# The Nelson–Kosterlitz jump: vortex parameters of a Josephson array from its inductance

The sheet inductance of a two-dimensional superconducting array measures its phase stiffness, the energy cost of twisting the superconducting phase. Thermally excited vortices lower this stiffness and, at a temperature $T_c$, remove it in a jump whose height is fixed by $T_c$. This tutorial derives the jump, infers the parameters of a vortex model from inductance readings below $T_c$, and carries the errors of the readings through to the results.

## The problem

A square array of Nb islands has identical Josephson junctions between nearest neighbours. Its sheet inductance $L$ (inductance per square) is read at four temperatures. The readings are made for this exercise and rounded as data are.

| Reading $i$ | $T_i$ (K) | $L_i$ (nH) |
|---|---|---|
| 1 | 1.600 | 3.93 |
| 2 | 2.100 | 4.04 |
| 3 | 2.300 | 4.25 |
| 4 | 2.400 | 4.51 |

Each inductance has a standard error of 0.01 nH and each temperature one of 0.005 K, all independent. The unknowns are the bare stiffness $J_0$, the vortex core energy $E_c$, the transition temperature $T_c$ and the height of the jump.

## The model

Each island carries a phase $\theta$. A junction with phase difference $\Delta\theta$ stores the energy $-E_J\cos\Delta\theta$, where $E_J=\hbar I_c/2e$, $I_c$ is its critical current and $e$ is the elementary charge. The premises are:

- The phases are classical. There is no charging energy, no applied magnetic field and no magnetic energy of the currents.
- The cosine is replaced by its quadratic term, with stiffness $J_0=E_J$. Its periodicity is represented by vortices, points around which $\theta$ winds by $\pm2\pi$.
- A vortex has a core of size $a$, the array pitch, and a core energy $E_c>0$. Both $J_0$ and $E_c$ are independent of temperature.
- Vortices are dilute, so their effect is kept to lowest order in the fugacity $y_0=e^{-E_c/k_BT}$.
- The array is infinite, in equilibrium, and probed in the limit of small current and low frequency.

All inferred values are parameters of this model. On scales larger than $a$, the energy outside the cores is

$$H=\frac{J}{2}\int|\nabla\theta|^2\,d^2r ,$$

with $J=J_0$. Averaging over vortex pairs will replace $J_0$ by a scale-dependent $J$, whose long-distance limit is the renormalised stiffness $J_R$. Write $K=J/k_BT$; the subscripts 0 and $R$ mark bare and renormalised values throughout.

The Josephson relations $I=(2e/\hbar)J_R\,\Delta\theta$ and $V=(\hbar/2e)\,d\Delta\theta/dt$ give each link the inductance

$$L=\left(\frac{\hbar}{2e}\right)^2\frac{1}{J_R}. \tag{1}$$

A square of the array has as many links in series as in parallel, so this is also the sheet inductance.

The superfluid density $n_s$, per unit area, is defined by equating the energy density to $\tfrac12 n_s m v^2$, where $v=\hbar|\nabla\theta|/m$ for carriers of mass $m$. This gives $J_R=\hbar^2n_s/m$. With the thermal wavelength $\lambda=(2\pi\hbar^2/mk_BT)^{1/2}$ the mass cancels:

$$n_s\lambda^2=2\pi K_R. \tag{2}$$

## One free vortex

At distance $r$ from a vortex, $|\nabla\theta|=1/r$. Integrating $H$ from $a$ to an outer radius $W$ gives the energy $\pi J\ln(W/a)$. The core has of order $(W/a)^2$ possible positions, so its entropy is $2k_B\ln(W/a)$. Up to terms independent of $W$, the free energy is

$$F=(\pi J-2k_BT)\ln\frac{W}{a}.$$

For $W\to\infty$, free vortices are excluded when $K>2/\pi$ and favoured when $K<2/\pi$. With the bare stiffness, the sign changes at $T_b=\pi J_0/2k_B$. To find $T_c$ we need the stiffness that remains after bound vortex pairs have acted.

## Screening by vortex pairs

Impose a uniform phase gradient of magnitude $q$ on a pair of opposite vortices with separation $r$. The pair's phase jumps by $2\pi$ across the line joining the cores, so the cross term in $H$ is

$$U=2\pi Jqr\sin\varphi ,$$

where $\varphi$ is the angle between that line and the gradient. A vortex in a gradient $q$ therefore feels a force $2\pi Jq$. Each member of a pair sits in the gradient $1/r$ of the other, so the pair energy is $2E_c+2\pi J\ln(r/a)$. The Boltzmann factor then gives the number of pairs per unit area with separation in $d^2r$:

$$dn=\frac{y^2}{a^4}\left(\frac{r}{a}\right)^{-2\pi K}d^2r ,$$

with $y=y_0$ at the scale of the pitch.

Now let the cutoff $a$ grow in steps $da=a\,d\ell$, averaging at each step over the pairs with separations between $a$ and $a+da$. For these pairs $d^2r=a^2\,d\ell\,d\varphi$. The term linear in $U$ averages to zero, and the quadratic term changes the free energy per unit area by

$$-\int\frac{U^2}{2k_BT}\,dn=-\frac{q^2}{2}\,\frac{4\pi^3J^2y^2}{k_BT}\,d\ell .$$

Comparison with $Jq^2/2$ gives $dK=-4\pi^3K^2y^2\,d\ell$. The density of the remaining pairs must be unchanged by the new cutoff, which requires $y^2$ to scale as $a^{4-2\pi K}$. These are the Kosterlitz–Thouless flow equations:

$$\frac{dK^{-1}}{d\ell}=4\pi^3y^2,\qquad \frac{dy}{d\ell}=(2-\pi K)\,y. \tag{3}$$

## The jump

Introduce $u=2/(\pi K)$, which starts at $u_0=T/T_b$. Equations (3) become $du/d\ell=8\pi^2y^2$ and $d(y^2)/d\ell=4(1-1/u)y^2$. Dividing one by the other and integrating shows that

$$C=g(u)-2\pi^2y^2,\qquad g(u)=u-1-\ln u,$$

is constant along the flow. The function $g$ has its minimum at $g(1)=0$. Since $u$ increases with $\ell$, a flow starting at $u_0<1$ has two possible outcomes.

- If $C>0$, the fugacity falls to zero while $u$ is still below 1. The flow ends at $u_R$, with $g(u_R)=C$, and the stiffness is finite.
- If $C<0$, then $du/d\ell\ge-4C>0$. The flow passes $u=1$, after which $y$ grows. Equations (3) then drive $K$ to zero, and the model identifies this runaway with the state $J_R=0$.

For $u_0\ge1$ the runaway begins at once. In the first case, equating the initial and final values of $C$ gives

$$g(u_0)-g(u_R)=Y,\qquad Y=2\pi^2e^{-2E_c/k_BT}. \tag{4}$$

As $T$ rises from zero to $T_b$, $g(u_0)$ falls from infinity to zero and $Y$ rises. Hence $C$ changes sign once, at the temperature $T_c<T_b$ defined by

$$g(T_c/T_b)=2\pi^2e^{-2E_c/k_BT_c}. \tag{5}$$

As $T\to T_c$ from below, $C\to0$ and so $u_R\to1$. With (2), this is the **Nelson–Kosterlitz jump**:

$$J_R(T_c^-)=\frac{2k_BT_c}{\pi},\qquad n_s\lambda^2\big|_{T_c^-}=4, \tag{6}$$

while $J_R=0$ above $T_c$. The jump is universal in the sense that $J_0$, $E_c$ and $a$ have dropped out of $n_s\lambda^2$.

The same limit fixes the decay of phase correlations. At long distances the phase is Gaussian with stiffness $J_R$. Equipartition over wavevectors $p<1/a$ gives, for $r\gg a$,

$$-\ln\left\langle e^{i[\theta(\mathbf r)-\theta(0)]}\right\rangle=\frac1{K_R}\int\frac{d^2p}{(2\pi)^2}\frac{1-\cos\mathbf p\cdot\mathbf r}{p^2}\simeq\frac{\ln(r/a)}{2\pi K_R}.$$

The correlation decays as $r^{-\eta}$ with $\eta=1/(2\pi K_R)=u_R/4$, so $\eta=1/4$ at $T_c^-$.

## Inverting the readings

By (1), each reading gives $u_R$ without any fitted parameter:

$$u_i=\frac{L_iT_i}{\Lambda},\qquad \Lambda=\frac{\pi\hbar^2}{8e^2k_B}.$$

The constant $\Lambda$ equals 12.32 nH K, and the jump occurs when the product $LT$ reaches it.

| Reading | $u_i$ | $n_s\lambda^2=4/u_i$ | $\eta=u_i/4$ |
|---|---|---|---|
| 1 | 0.510 | 7.84 | 0.128 |
| 2 | 0.688 | 5.81 | 0.172 |
| 3 | 0.793 | 5.04 | 0.198 |
| 4 | 0.878 | 4.55 | 0.220 |

All four have $u_i<1$, as the model requires below $T_c$. We use readings 1 and 4 to find the two parameters and keep readings 2 and 3 as a check.

For a trial $J_0$, set $u_{0i}=2k_BT_i/(\pi J_0)$ and solve (4) for the core energy:

$$E_c^{(i)}(J_0)=-\frac{k_BT_i}{2}\ln\frac{g(u_{0i})-g(u_i)}{2\pi^2}. \tag{7}$$

Both readings must give the same $E_c$. A one-dimensional root search on $E_c^{(1)}=E_c^{(4)}$, with $u_{0i}<u_i$, yields

- $J_0/k_B$ = 2.000 K, corresponding to a critical current of 83.9 nA per junction;
- $E_c/k_B$ = 8.00 K, or 4.00 times $J_0/k_B$.

Equation (5) then gives $T_c$ = 2.448 K, compared with the unscreened estimate $T_b$ = 3.14 K. By (6), the stiffness just below the transition is $J_R/k_B$ = 1.559 K, a fraction 0.779 of its bare value. The sheet inductance there is 5.03 nH, and $1/L$ drops from the corresponding value to zero.

The fugacity at $T_c$ is $y_0$ = 0.038. It is smaller at lower temperatures and decreases along the flow for $u<1$, so this value bounds the expansion parameter throughout the inversion.

For the check, we solve (4) for $u_R$ at the two unused temperatures and form $L=\Lambda u_R/T$.

| Reading | Predicted $L$ (nH) | Read $L$ (nH) |
|---|---|---|
| 2 | 4.043 | 4.04 |
| 3 | 4.245 | 4.25 |

Both predictions lie within one standard error of the inductance readings.

The stiffness bends away from its bare value ever more steeply as the array warms, until it meets the line $J_R=2k_BT/\pi$ at $T_c$ = 2.448 K, the right edge of the plot. The curve is the solution of (4) for $J_0/k_B$ = 2.000 K and $E_c/k_B$ = 8.00 K, and the points are the four readings converted by (1). From the end of the curve, at $J_R/k_B$ = 1.559 K, the stiffness jumps to zero; this drop is not drawn.

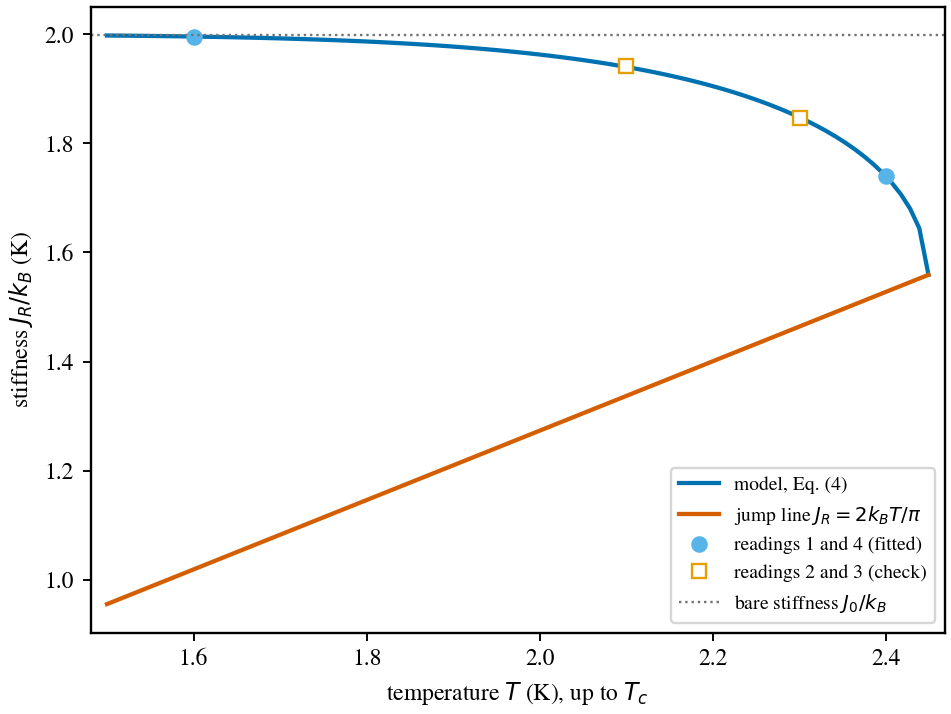

## How the errors carry through

We work to first order in the errors and use logarithmic changes, so that $\delta\ln L$ is the relative error of $L$. The three terms of (4) vary according to

$$\delta g(u_0)=(u_0-1)(\delta\ln T-\delta\ln J_0),$$

$$\delta g(u_R)=(u_R-1)(\delta\ln T+\delta\ln L),$$

$$\delta Y=b\,(\delta\ln T-\delta\ln E_c),\qquad b=\frac{2E_c}{k_BT}\,Y .$$

Collecting the parameters on the left gives one linear equation per reading:

$$(1-u_{0i})\,\delta\ln J_0+b_i\,\delta\ln E_c=\rho_i, \tag{8}$$

$$\rho_i=-(1-u_i)\,\delta\ln L_i+(u_i-u_{0i}+b_i)\,\delta\ln T_i .$$

The solution for readings 1 and 4 is

$$\delta\ln J_0=\frac{b_4\rho_1-b_1\rho_4}{D},\qquad \delta\ln E_c=\frac{(1-u_{01})\rho_4-(1-u_{04})\rho_1}{D},$$

with $D=(1-u_{01})b_4-(1-u_{04})b_1$. For $k_BT<2E_c$, which holds here, $b$ rises with temperature while $1-u_0$ falls. Thus $D>0$, and the two readings fix both parameters locally. As the two temperatures approach each other, $D$ tends to zero and the errors diverge. Here $b_1$ = 0.0090, $b_4$ = 0.168 and $D$ = 0.0801.

Equation (5) is (4) with $u_R=1$. Setting $u_i=1$ in (8) therefore gives the shift of the transition temperature:

$$\delta\ln T_c=w\,\delta\ln J_0+(1-w)\,\delta\ln E_c,\qquad w=\frac{1-u_{0c}}{1-u_{0c}+b_c}, \tag{9}$$

where the subscript $c$ on $u_0$ and $b$ means evaluation at $T_c$. The weight is $w$ = 0.541.

Together these equations give the sensitivities $S_{Px}=\partial\ln P/\partial\ln x$ of each result $P$ to each datum $x$:

| Result | $L_1$ | $L_4$ | $T_1$ | $T_4$ |
|---|---|---|---|---|
| $J_0$ | -1.024 | 0.014 | 0.021 | -0.032 |
| $E_c$ | 1.443 | -0.745 | -0.029 | 1.727 |
| $T_c$ | 0.108 | -0.335 | -0.002 | 0.776 |

A scaling argument checks the table. Multiplying all temperatures by a factor and dividing all inductances by it leaves each $u_i$ unchanged, so $J_0$, $E_c$ and $T_c$ are multiplied by that factor. In each row, the two temperature entries minus the two inductance entries must therefore sum to 1, and they do up to rounding.

### Independent errors

For independent standard errors $\sigma_x$, the covariance of two results $P$ and $Q$ is

$$\operatorname{cov}(\ln P,\ln Q)=\sum_xS_{Px}S_{Qx}\left(\frac{\sigma_x}{x}\right)^2 .$$

Setting $Q=P$ gives the squared relative error of $P$:

| Quantity | Value (K) | Standard error (K) | Relative error (%) |
|---|---|---|---|
| $J_0/k_B$ | 2.000 | 0.005 | 0.26 |
| $E_c/k_B$ | 8.00 | 0.04 | 0.54 |
| $T_c$ | 2.448 | 0.004 | 0.18 |

The transition temperature has a smaller relative error than either parameter from which it is computed. An error in $L_1$ moves $J_0$ and $E_c$ in opposite directions, and the two shifts partly cancel in (9). The correlation coefficient of the parameters is -0.70. Treating them as independent would overstate the error of $T_c$, giving 0.29 %.

The reading $T_4$ supplies 81 % of the variance of $T_c$. Of the four errors, it is therefore the one whose reduction by a given factor improves $T_c$ most.

### A common calibration error

If both inductances are too high by the same fraction $\kappa$, each result shifts by $(S_{PL_1}+S_{PL_4})\kappa$. For $\kappa$ = 2 %, the shifts are −2.0 % in $J_0$, 1.4 % in $E_c$ and −0.45 % in $T_c$. Each is larger in magnitude than the corresponding standard error above.

By (6), the height of the jump has the same relative error as $T_c$. With the independent errors alone, the model's stiffness drops to zero from $J_R/k_B$ = 1.559 ± 0.003 K. Errors in the data move the transition along the line $J_R=2k_BT/\pi$ and leave $n_s\lambda^2=4$ and $\eta=1/4$ unchanged.